Dear colleague,

The radial functions of the linearised augmented-plane-wave (LAPW) method and their energy derivatives have a Wronskian at the sphere boundary that is fixed by the normalisation and does not depend on the potential inside. I derive this relation for you from the radial equation, draw its consequences for the logarithmic derivative and for the matching to plane waves, and evaluate it for a model of an empty sphere in silicon.

\paragraph{Premises.}
Take a nonrelativistic electron of mass $m_e$ in a sphere of radius $R$. The potential $V(r)$ is real, local, spherical and independent of the energy, and $rV(r)$ is continuous on $0\le r\le R$, which admits a point nucleus at the centre. For a nonspherical potential, $V$ denotes the spherical average, and the results concern the basis functions built from that average. For angular momentum $l$ the radial Hamiltonian is
\begin{equation}
h_l f=-\frac{\kappa}{r^2}\,(r^2f')'+\left[\frac{\kappa\,l(l+1)}{r^2}+V(r)\right]f,
\qquad \kappa=\frac{\hbar^2}{2m_e}.
\label{eq:h}
\end{equation}
With lengths in Bohr radii $a_0$, you have $\kappa=1$ in Rydberg units and $\kappa=1/2$ in Hartree units. A prime means $\partial/\partial r$, and a dot means $\partial/\partial E$ at fixed $r$, $R$ and $V$. The scalar product of two real radial functions is
\begin{equation}
\langle f_1|f_2\rangle=\int_0^R f_1f_2\,r^2\,dr .
\end{equation}
At each real energy $E$, let $u(r;E)$ be the real solution of
\begin{equation}
(h_l-E)\,u=0,\qquad \langle u|u\rangle=1,
\label{eq:u}
\end{equation}
that is regular, meaning that $u/r^l$ is bounded at the origin, and positive at small $r$. I impose no boundary condition at $R$, so $E$ is a continuous parameter.

\paragraph{The energy derivatives exist.}
Write an unnormalised regular solution as $\varphi=r^l g(r;E)$ with $g(0;E)=1$. The radial equation becomes $\kappa\,(r^{2l+2}g')'=r^{2l+2}(V-E)\,g$, and one integration gives
\begin{equation}
g'(r)=\frac{1}{\kappa\,r^{2l+2}}\int_0^r s^{2l+2}\,[V(s)-E]\,g(s)\,ds .
\label{eq:gprime}
\end{equation}
The integration constant is zero, since otherwise $g$ would diverge as $r^{-2l-1}$. Integrating again and exchanging the order of the two integrations, we obtain
\begin{equation}
g(r)=1+\frac{1}{(2l+1)\kappa}\int_0^r\left[1-\left(\frac{s}{r}\right)^{2l+1}\right]s\,[V(s)-E]\,g(s)\,ds .
\label{eq:volterra}
\end{equation}
Because $sV(s)$ is bounded, the whole factor multiplying $g(s)$ is bounded in modulus by a constant $K$ when $E$ lies in a bounded region of the complex plane. Iteration from $g=1$ therefore produces a series whose $n$th term is a polynomial in $E$, bounded by $(KR)^n/n!$. The series converges uniformly, and by Weierstrass's theorem $g$ is analytic in $E$. The same bound, applied to the difference of two solutions, shows that $g$ is unique.

The integrand in Eq.~\eqref{eq:gprime} is bounded by a constant times $s^{2l+1}$, so $g'$ is also bounded and analytic in $E$. Cauchy's integral formula then bounds the energy derivatives of $g$ and $g'$ uniformly in $r$, and allows derivatives with respect to $E$ and $r$ to be interchanged. For real $E$ the norm $\langle\varphi|\varphi\rangle$ is positive and smooth, and $u=\varphi/\langle\varphi|\varphi\rangle^{1/2}$ is smooth in $E$ as well. In particular $u$, $\dot u$, $\ddot u$ and their first radial derivatives stay bounded at the origin.

\paragraph{Differentiating the equation and the norm.}
The operator $h_l$ does not contain $E$. Differentiating the radial equation in Eq.~\eqref{eq:u} once and twice thus gives
\begin{equation}
(h_l-E)\,\dot u=u,\qquad (h_l-E)\,\ddot u=2\dot u .
\label{eq:udot}
\end{equation}
The norm equals one at every energy and the limits of its integral are fixed, so its first derivative, $2\langle u|\dot u\rangle$, vanishes:
\begin{equation}
\langle u|\dot u\rangle=0 .
\label{eq:orth}
\end{equation}
The first of Eqs.~\eqref{eq:udot} determines a regular $\dot u$ up to an added multiple of $u$, and Eq.~\eqref{eq:orth} fixes that multiple. Differentiating Eq.~\eqref{eq:orth} in turn gives
\begin{equation}
\langle u|\ddot u\rangle=-\langle\dot u|\dot u\rangle\equiv-N .
\label{eq:N}
\end{equation}
Here $N>0$, because $\dot u\equiv0$ would contradict Eq.~\eqref{eq:udot}. To see what $N$ measures, let $u_\epsilon=u(r;E+\epsilon)$ and insert its Taylor expansion $u+\epsilon\dot u+\epsilon^2\ddot u/2+O(\epsilon^3)$ into the overlap with $u$:
\begin{equation}
S\equiv\langle u|u_\epsilon\rangle=1-\tfrac12N\epsilon^2+O(\epsilon^3).
\label{eq:S}
\end{equation}
Thus $N^{-1/2}$ is the energy scale on which the normalised function changes its shape.

\paragraph{The Wronskian.}
Take two functions $f_1$ and $f_2$ that are bounded at the origin together with their first derivatives. In the antisymmetric combination below, the potential, the centrifugal term and $E$ cancel, and the kinetic terms form a total derivative:
\begin{equation}
r^2\left[f_1(h_l-E)f_2-f_2(h_l-E)f_1\right]
=\kappa\left[r^2(f_1'f_2-f_1f_2')\right]' .
\end{equation}
Integrate from $0$ to $R$. The factor $r^2$ removes the contribution of the lower limit, which leaves Green's identity,
\begin{equation}
\begin{aligned}
W[f_1,f_2]&\equiv\kappa R^2\,(f_1'f_2-f_1f_2')_{r=R}\\
&=\langle f_1|(h_l-E)f_2\rangle-\langle f_2|(h_l-E)f_1\rangle .
\end{aligned}
\label{eq:green}
\end{equation}
Now choose $f_1=u$ and $f_2=\dot u$, which meet the conditions at the origin as shown above. The first scalar product is $\langle u|u\rangle=1$ by Eq.~\eqref{eq:udot}, and the second vanishes by Eq.~\eqref{eq:u}. Hence $W[u,\dot u]=1$, or
\begin{equation}
\boxed{\,R^2\left[u'(R)\,\dot u(R)-u(R)\,\dot u'(R)\right]=\frac{1}{\kappa}=\frac{2m_e}{\hbar^2}\,}
\label{eq:wronskian}
\end{equation}
The right side is $1$ in Rydberg units and $2$ in Hartree units. The relation holds for every $l$, every real $E$ and every potential that satisfies the premises.

\paragraph{The logarithmic derivative.}
Where $u(R)\ne0$, define $D(E)=Ru'(R)/u(R)$. The quotient rule and Eq.~\eqref{eq:wronskian} give
\begin{equation}
\frac{dD}{dE}=R\,\frac{u\,\dot u'-u'\dot u}{u^2}\bigg|_{r=R}
=-\frac{1}{\kappa R\,u(R)^2}<0 .
\label{eq:slope}
\end{equation}
You can therefore read the slope of $D$ from the boundary amplitude of the normalised function at a single energy.

At an energy $E_n$ where $u(R)=0$, Eq.~\eqref{eq:wronskian} reduces to $\kappa R^2u'(R)\dot u(R)=1$. Neither factor can vanish, so the zero of $u(R;E)$ is simple, and $u(R;E)=\dot u(R;E_n)(E-E_n)$ to first order. It follows that
\begin{equation}
\lim_{E\to E_n}(E-E_n)\,D(E)=\kappa R^3\,u'(R;E_n)^2>0 .
\end{equation}
Between two consecutive poles $D$ consequently falls from $+\infty$ to $-\infty$ and takes each real value once.

\paragraph{Matching to a plane wave.}
Expanded about the centre of the sphere, a plane wave of wave number $q$ has the spherical Bessel functions $F(r)=j_l(qr)$ as its radial factors. An LAPW basis function is defined by replacing each of them, inside the sphere, by
\begin{equation}
\chi=A\,u+B\,\dot u ,
\end{equation}
with $u$ and $\dot u$ taken at a fixed linearisation energy $E$, and with $\chi(R)=F(R)$ and $\chi'(R)=F'(R)$. The determinant of these two linear equations is $u\dot u'-u'\dot u=-1/(\kappa R^2)$, so they have a unique solution. Since $W$ depends on boundary values and slopes alone, $F$ and $\chi$ are interchangeable in it. Using $W[u,\dot u]=1$ and $W[f,f]=0$, we find
\begin{equation}
\begin{aligned}
A&=W[F,\dot u]=\kappa R^2\,(F'\dot u-F\dot u')_{r=R},\\
B&=W[u,F]=\kappa R^2\,(u'F-uF')_{r=R}.
\end{aligned}
\label{eq:AB}
\end{equation}
Both coefficients stay finite at the energies $E_n$. By contrast, matching the value with $u$ alone requires the coefficient $F(R)/u(R)$, which diverges there unless $F(R)=0$.

\paragraph{The energy error of the matched function.}
Equation~\eqref{eq:AB} applies to any $F$ with a value and a slope at $R$. Choose $F=u_\epsilon$, the solution at energy $E+\epsilon$, for which $(h_l-E)u_\epsilon=\epsilon u_\epsilon$. Green's identity turns the boundary expressions into overlaps:
\begin{equation}
A=S-\epsilon T,\qquad B=\epsilon S,\qquad T\equiv\langle\dot u|u_\epsilon\rangle .
\label{eq:overlaps}
\end{equation}
The Taylor expansion of $u_\epsilon$, with Eq.~\eqref{eq:orth} and $\dot N=2\langle\dot u|\ddot u\rangle$, gives $T=N\epsilon+\dot N\epsilon^2/4+O(\epsilon^3)$. Together with Eq.~\eqref{eq:S} this yields
\begin{equation}
\omega\equiv\frac{B}{A}=\frac{\epsilon}{1-\epsilon T/S}
=\epsilon+N\epsilon^3+\tfrac14\dot N\epsilon^4+O(\epsilon^5).
\end{equation}
Next, $(h_l-E)\chi=Bu$, so that $\langle\chi|(h_l-E)\chi\rangle=AB$, while $\langle\chi|\chi\rangle=A^2+NB^2$. The energy expectation value of $\chi$ in the sphere is then
\begin{equation}
\tilde E=\frac{\langle\chi|h_l\chi\rangle}{\langle\chi|\chi\rangle}
=E+\frac{\omega}{1+N\omega^2}.
\label{eq:rayleigh}
\end{equation}
Expanding the last fraction as $\omega-N\omega^3+O(\omega^5)$ cancels the cubic term of $\omega$, and we are left with
\begin{equation}
\tilde E-(E+\epsilon)=\tfrac14\dot N\epsilon^4+O(\epsilon^5).
\label{eq:error}
\end{equation}
Two functions computed at $E$ thus reproduce the energy of the solution at $E+\epsilon$ through third order in $\epsilon$.

\paragraph{The empty sphere.}
Consider a sphere that contains no nucleus, and model its potential as a constant, taken as the zero of energy. For $E=\kappa k^2>0$ the regular solution is proportional to $j_l(kr)$. Put $x=kR$, $\Lambda=l(l+1)$, $j=j_l(x)$ and $j_x=dj_l/dx$, and define
\begin{equation}
Q(x)=j_x^2+\frac{j\,j_x}{x}+\left(1-\frac{\Lambda}{x^2}\right)j^2 .
\end{equation}
Bessel's equation, $x^2j_{xx}+2xj_x+(x^2-\Lambda)j=0$, gives $d(x^3Q)/dx=2x^2j^2$, and $x^3Q$ vanishes at $x=0$. The normalised function is therefore
\begin{equation}
u(r)=\frac{j_l(kr)}{\sqrt I},\qquad
I=\frac{1}{k^3}\int_0^x t^2j_l(t)^2\,dt=\frac{R^3Q}{2}.
\label{eq:empty}
\end{equation}
To differentiate it, use $\partial/\partial E=(k/2E)\,\partial/\partial k$. On $j_l(kr)$ the operator $k\,\partial/\partial k$ acts as $r\,\partial/\partial r$, and the integral form of $I$ gives $k\,dI/dk=-3I+R^3j^2$. Hence
\begin{equation}
\dot u(r)=\frac{r\,u'(r)+c\,u(r)}{2E},\qquad c=\frac{3-R^3u(R)^2}{2}.
\label{eq:emptydot}
\end{equation}
Integration by parts gives $\langle u|ru'\rangle=-c$, which confirms Eq.~\eqref{eq:orth} and leads to
\begin{equation}
N=\frac{1}{4E^2}\left(\int_0^R r^4u'^2\,dr-c^2\right).
\label{eq:emptyN}
\end{equation}
Differentiating Eq.~\eqref{eq:emptydot} with respect to $r$, and eliminating $u''$ by the radial equation, we get
\begin{equation}
\dot u'(R)=\frac{(c-1)\,u'(R)-R\,(k^2-\Lambda/R^2)\,u(R)}{2E}.
\label{eq:emptydotprime}
\end{equation}
In the Wronskian the terms containing $c$ cancel, and at $r=R$
\begin{equation}
u'\dot u-u\dot u'
=\frac{Ru'^2+uu'+R\,(k^2-\Lambda/R^2)\,u^2}{2E}
=\frac{Rk^2Q}{2EI}=\frac{1}{\kappa R^2}.
\end{equation}
This recovers Eq.~\eqref{eq:wronskian} for every $l$ without Green's identity. For $l=0$, where $j_0(x)=\sin x/x$, the formulas become
\begin{equation}
u(r)=\sqrt{\frac{4k}{2x-\sin2x}}\;\frac{\sin kr}{r},\qquad D=x\cot x-1,
\label{eq:swave}
\end{equation}
and direct differentiation of $D$, with $dx/dE=x/(2E)$, gives
\begin{equation}
\frac{dD}{dE}=-\frac{x\,(2x-\sin2x)}{4E\sin^2x}.
\label{eq:sslope}
\end{equation}

\paragraph{Numbers for an interstitial site of silicon.}
Centre the empty sphere on an interstitial site of Si and take $l=0$. I assume a radius $R=0.11$~nm and a linearisation energy $E=7$~eV above the constant potential, so the numbers below belong to this model. In Rydberg units $R=2.079\,a_0$ and $E=0.5145$~Ry, and $x=1.491$. Equations~\eqref{eq:swave}, \eqref{eq:emptydot} and \eqref{eq:emptydotprime} give
\begin{equation}
\begin{aligned}
u(R)&=0.4834\;a_0^{-3/2}, &
\dot u(R)&=-0.2022\;a_0^{-3/2}\,\mathrm{Ry}^{-1},\\
u'(R)&=-0.2048\;a_0^{-5/2}, &
\dot u'(R)&=-0.3931\;a_0^{-5/2}\,\mathrm{Ry}^{-1}.
\end{aligned}
\end{equation}
The two terms of the Wronskian add up as Eq.~\eqref{eq:wronskian} requires:
\begin{equation}
\kappa R^2u'\dot u-\kappa R^2u\dot u'=0.1790+0.8210=1.0000.
\end{equation}
The logarithmic derivative is $D=-0.881$. Its slope is $-0.1513$~eV$^{-1}$ from the boundary amplitude, Eq.~\eqref{eq:slope}, and $-0.1513$~eV$^{-1}$ from Eq.~\eqref{eq:sslope}. Equation~\eqref{eq:emptyN} gives the energy scale $N^{-1/2}=59.0$~eV.

The two terms of the Wronskian rise and fall in opposition as the energy changes, while their sum stays at $1$, as Eq.~\eqref{eq:wronskian} requires. I plot them against $E$ for the empty sphere with $l=0$ and $R=0.11$~nm. At $E_1=31.1$~eV and $E_2=124$~eV, where $u(R)=0$ and $D$ has its poles, the second term vanishes and $\kappa R^2u'\dot u$ carries the whole Wronskian.

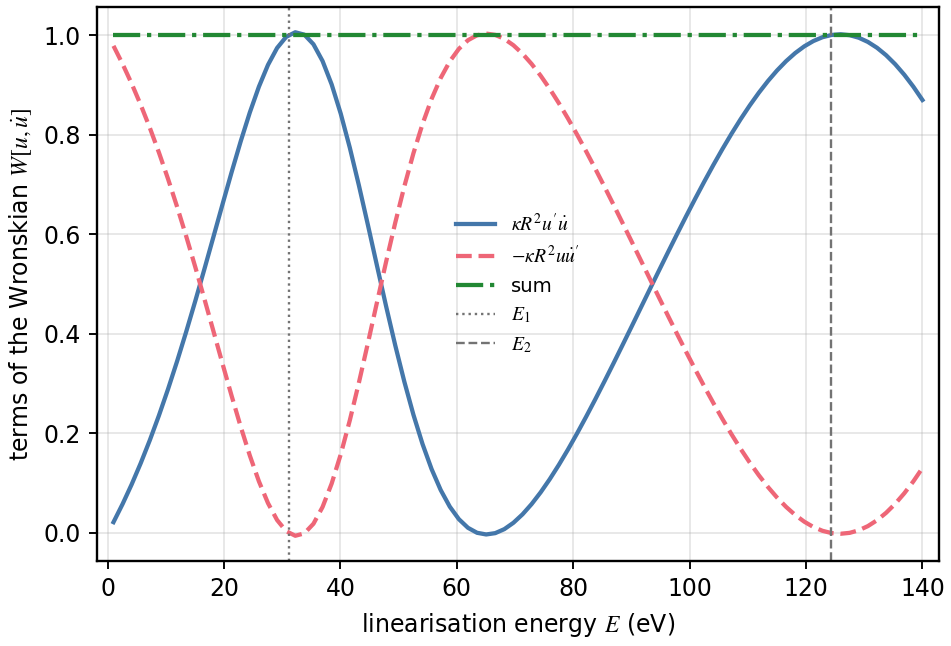

For the offset $\epsilon$ I take the size of the fundamental gap of Si at 300~K, the compiled value 1.12~eV (Wing 2021). Over this step $D$ falls to $-1.06$, and Eq.~\eqref{eq:AB} with $F=u_\epsilon$ gives $A=0.99945$ and $B=1.1198$~eV. The function $u$ alone has the expectation value $E$ and misses $E+\epsilon$ by the whole 1.12~eV. With $\dot u$ included, Eq.~\eqref{eq:rayleigh} lies above $E+\epsilon$ by $6.51\;\mu$eV, compared with $6.54\;\mu$eV from the quartic term of Eq.~\eqref{eq:error}.

With best regards